Margin comments on static sensitisation: which way does the efficiency move, and how far?

THE RESULT

η = (4πn/3) [R³ + π²R/b² − a³], for low n and b(R − a) ≫ 1.

Here η is the probability that an excited sensitiser transfers an electron to a generator before it decays otherwise. The generators have number density n and lie at random outside the contact radius a. The transfer rate at centre distance r is k(r) = exp[−b(r − R)]/τ, and τ is the excited-state lifetime without generators.

THE MODEL AND THE QUESTION

The model has dibutoxyanthracene as sensitiser and sulfonium generators in an epoxy glass. It is assumed that transfer is irreversible and that nothing moves during the excited state. The generator density is 3 × 10¹⁸ cm⁻³. The assumed parameters are a = 0.7 nm, b = 10 nm⁻¹, τ = 10 ns and a transfer rate at contact k_c = k(a) = 10¹² s⁻¹.

How does η respond if, one at a time, (A) n is doubled, (B) τ is halved by an added decay channel that makes no acid, (C) b rises by 10 %, or (D) a rises by 0.05 nm?

COMMENT 1. "R is the transfer radius": a radius that depends on the lifetime.

At r = R the transfer rate equals 1/τ, so transfer and other decay are equally likely. Setting r = a in k(r) gives

R = a + ln(k_cτ)/b.

Here R = 1.62 nm. Changes C and D are therefore incomplete until one says whether R or k_c is held fixed. Both cases are treated below. In B, k_c is held fixed, because the added channel leaves the transfer rates alone.

COMMENT 2. "Average over random positions": where low density enters.

Let u = t/τ. A single generator at r has failed to react by time t with probability exp[−k(r)t]. For independent, uniformly placed generators in a large volume, the averaged product of these factors is exp[−n w(u)], with

w(u) = ∫ₐ^∞ 4πr² {1 − exp[−k(r)τu]} dr.

Hence η = ∫₀^∞ e^(−u) {1 − exp[−n w(u)]} du. To first order in n the curly bracket is n w(u). Doing the u integral first gives

η = n ∫ₐ^∞ 4πr² p(r) dr, p = kτ/(1 + kτ) = 1/(1 + exp[b(r − R)]).

Since 1 − e^(−y) < y for y > 0, this first-order value lies above the full average.

COMMENT 3. "Evaluating the integral": why the correction is positive and of order 1/b².

A sharp sphere would have p = 1 inside R and p = 0 outside. The smooth p loses inside what it gains outside, because p(R + x) = 1 − p(R − x). But the outer shells are larger. With y = b|r − R|, gain minus loss in ∫r²p dr is

(1/b) ∫₀^∞ [(R + y/b)² − (R − y/b)²]/(e^y + 1) dy
= (4R/b²) ∫₀^∞ y/(e^y + 1) dy
= (4R/b²)(π²/12) = π²R/(3b²).

Adding the sharp part (R³ − a³)/3 and multiplying by 4πn gives the result.

The loss integral should stop at y = b(R − a). Running it to infinity subtracts too much, by a positive amount smaller than

exp[−b(R − a)] (a² − 2a/b + 2/b²)/b.

This follows from 1/(e^y + 1) < e^(−y). In the model the omitted part is below 2.8 × 10⁻⁴ % of the integral.

The starting efficiency is η = 0.0512. The sharp sphere alone would give 0.0492.

PREDICTION BY REASONING

A. Doubling n leaves the volume in the result unchanged, so η doubles at first order. The full average must rise by less, because 1 − e^(−2y) < 2(1 − e^(−y)) for y > 0: two generators can compete for one excitation.

B. Halving τ does not halve η. At each distance p changes from q/(1 + q) to q/(2 + q), where q is the old kτ. The ratio (1 + q)/(2 + q) lies between 1/2 and 1, so the loss is less than half. Close generators still win, while R moves inward by (ln 2)/b. The derivative at fixed k_c,

∂η/∂ln τ = (4πn/b) [R² + π²/(3b²)],

multiplied by −ln 2, predicts a relative change of −13.6 %.

C. With R fixed, a larger b sharpens the edge. The sphere term stays and the positive edge term shrinks:

∂η/∂ln b = −8π³nR/(3b²).

The linear prediction is −0.785 %. With k_c fixed, the rate falls at every r > a, and R moves inward as well:

∂η/∂ln b = −4πn {(R − a)[R² + π²/(3b²)] + 2π²R/(3b²)}.

The linear prediction is now −18.8 %.

D. With R fixed, a larger a removes a shell of generators at contact:

∂η/∂a = −4πn a².

The linear prediction is −1.80 %. With k_c fixed, the rate curve moves outward together with a:

∂η/∂a = 4πn [R² − a² + π²/(3b²)].

This is positive because R > a. The shell gained near R is larger than the shell lost at a, and the linear prediction is +7.99 %.

CALCULATION

For B to D the changed parameters go into the result itself, with R recomputed from Comment 1 wherever k_c is fixed. The relative changes of η are:

B, τ halved, k_c fixed: −13.0 %
C, b raised, R fixed: −0.681 %
C, b raised, k_c fixed: −16.2 %
D, a raised, R fixed: −1.93 %
D, a raised, k_c fixed: +8.16 %

The differences from the linear predictions come from higher orders in the finite changes.

For A, the first-order result doubles from 0.0512 to 0.102. The full average of Comment 2 goes from 0.0499 to 0.0971, a rise of 94.8 %. The shortfall from doubling is the competition between generators.

COMMENT 4. "The acid yield follows": what carries over.

If each transfer yields acid with probability φ, the acid yield per excited sensitiser is φη. For φ unchanged by A to D, the relative changes above are also those of the acid yield.

COMMENT 5. "A larger contact distance lowers the efficiency": true at fixed R, false at fixed k_c.

Change D has opposite signs in the two cases. At fixed R, raising a lowers the contact rate to k_c exp(−b δa), where δa is the increase in a. At fixed k_c, it raises R by δa. The sign of the response is settled once the quantity held fixed has been named.

The efficiency η from the result is plotted against δa, starting from a = 0.7 nm, with n = 3 × 10¹⁸ cm⁻³, b = 10 nm⁻¹ and τ = 10 ns; one curve keeps R = 1.62 nm, the other k_c = 10¹² s⁻¹. The curves cross at δa = 0, the unchanged model, and from there η falls with increasing a at fixed R but rises at fixed k_c.

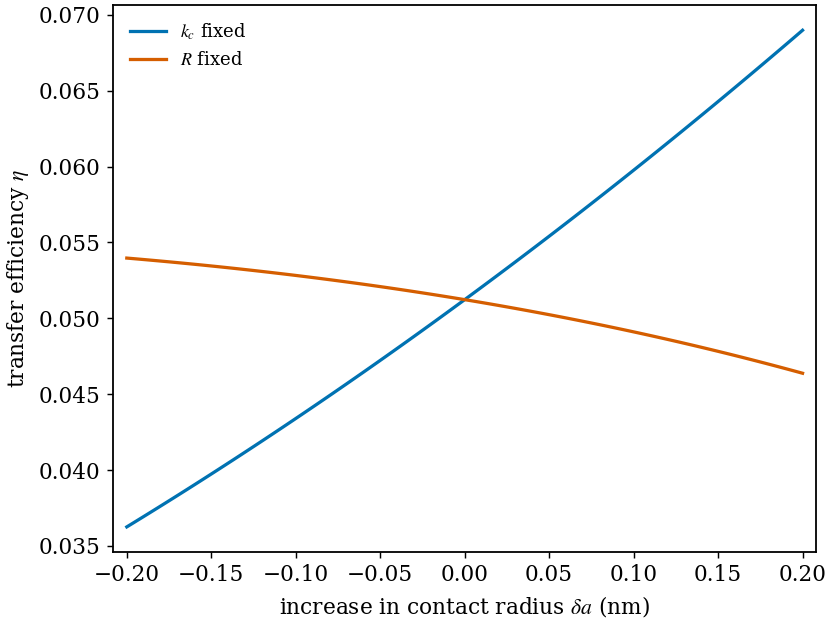

